## Inverse problem: ion temperature and trench width from sidewall dose

**Model.** Long trench of width $w$, much narrower than the sheath; $z$ is depth below the mouth.

- Singly charged phosphorus ions arrive uniformly over the mouth with vertical energy $eV$, so $v_z=\sqrt{2eV/M}$.
- Their velocity across the trench is Maxwellian at temperature $T_i$, with variance $kT_i/M$.
- Paths inside are straight. Each ion stays where it first lands.
- $V$ and $T_i$ are constant during doping, so dose ratios equal flux ratios.

**Data, made for this exercise and rounded.** $V=$ 2 kV, trench depth $H=$ 10 µm. Doses are per unit area of the surface that receives them.

| Surface | Dose (cm$^{-2}$) | Relative standard error |
|---|---|---|
| Top, $D_0$ | 1.00 × 10¹⁶ | 1 % |
| Sidewall at $z=H/\sqrt2$, $D_1$ | 3.72 × 10¹³ | 2 % |
| Sidewall at $z=H$, $D_2$ | 2.65 × 10¹³ | 2 % |

Errors are independent and include rounding. $V$ and the depths are taken as exact.

**Find** $kT_i$ and $w$, with standard errors.

### Forward relation

The slope $u=v_x/v_z$ towards one wall is Gaussian with zero mean and standard deviation

$$q=\sqrt{\frac{kT_i}{2eV}},\qquad f(u)=\frac{e^{-u^2/2q^2}}{q\sqrt{2\pi}}.$$

An ion entering at distance $s$ from that wall lands above depth $z$ if $u>s/z$. Differentiating the landed fraction with respect to $z$ and integrating over the mouth gives

$$\frac{D(z)}{D_0}=\int_0^w\frac{s}{z^2}\,f\!\left(\frac sz\right)ds=\int_0^{w/z}u f(u)\,du=\frac{q}{\sqrt{2\pi}}\left[1-e^{-w^2/(2q^2z^2)}\right].$$

### Inversion

Let $X=e^{-w^2/(2q^2H^2)}$. At $z=H/\sqrt2$ the exponential is $X^2$, so

$$\frac{D_1}{D_2}=\frac{1-X^2}{1-X}=1+X.$$

Hence

$$X=\frac{D_1}{D_2}-1,\qquad q=\sqrt{2\pi}\,\frac{D_2^2}{D_0(2D_2-D_1)},$$

$$kT_i=2eVq^2,\qquad w=qH\sqrt{2\ln(1/X)}.$$

A solution with $0<X<1$ requires $D_2<D_1<2D_2$, which the data satisfy. They give $X=$ 0.404 and $q=$ 0.0111.

The plot below shows the sidewall dose $D(z)$ for this $q$, the corresponding width $w=$ 150 nm and the given $D_0$, together with the two sidewall doses from the table. Near the mouth the curve is flat at $D_0q/\sqrt{2\pi}$, which depends on $T_i$ but not on $w$. Deeper down the finite width pulls the dose below this limit, and the two data points lie on that falling part.

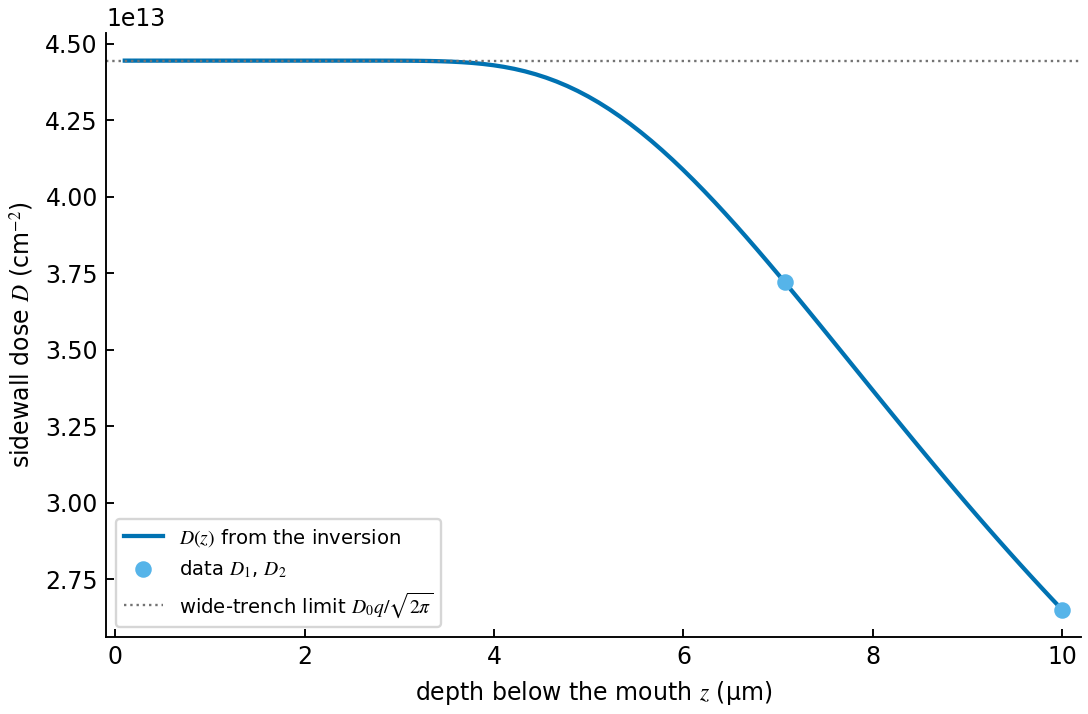

### Error propagation

Write $r_i=\delta D_i/D_i$. To first order, $\delta X=(1+X)(r_1-r_2)$. Define

$$A=\frac{1+X}{1-X},\qquad B=\frac{2X}{1-X},\qquad C=\frac{1+X}{2X\ln(1/X)}.$$

Differentiating the logarithms of $q$ and $w$:

$$\frac{\delta q}{q}=A r_1-B r_2-r_0,\qquad \frac{\delta T_i}{T_i}=2\,\frac{\delta q}{q},$$

$$\frac{\delta w}{w}=(A-C)r_1+(C-B)r_2-r_0.$$

Here $A=$ 2.35, $B=$ 1.35, $C=$ 1.92. With $\sigma_i$ the relative standard error of $D_i$, independence gives

$$\left(\frac{\sigma_T}{T_i}\right)^2=4\left(A^2\sigma_1^2+B^2\sigma_2^2+\sigma_0^2\right),$$

$$\left(\frac{\sigma_w}{w}\right)^2=(A-C)^2\sigma_1^2+(C-B)^2\sigma_2^2+\sigma_0^2.$$

The relative standard errors are 11 % for $T_i$ and 1.7 % for $w$. The width is the better determined parameter: the term in $C$ offsets part of the sidewall error carried by $q$, and $T_i$ doubles the relative error of $q$.

### Result

- $kT_i=$ 0.50 ± 0.05 eV
- $w=$ 150 ± 3 nm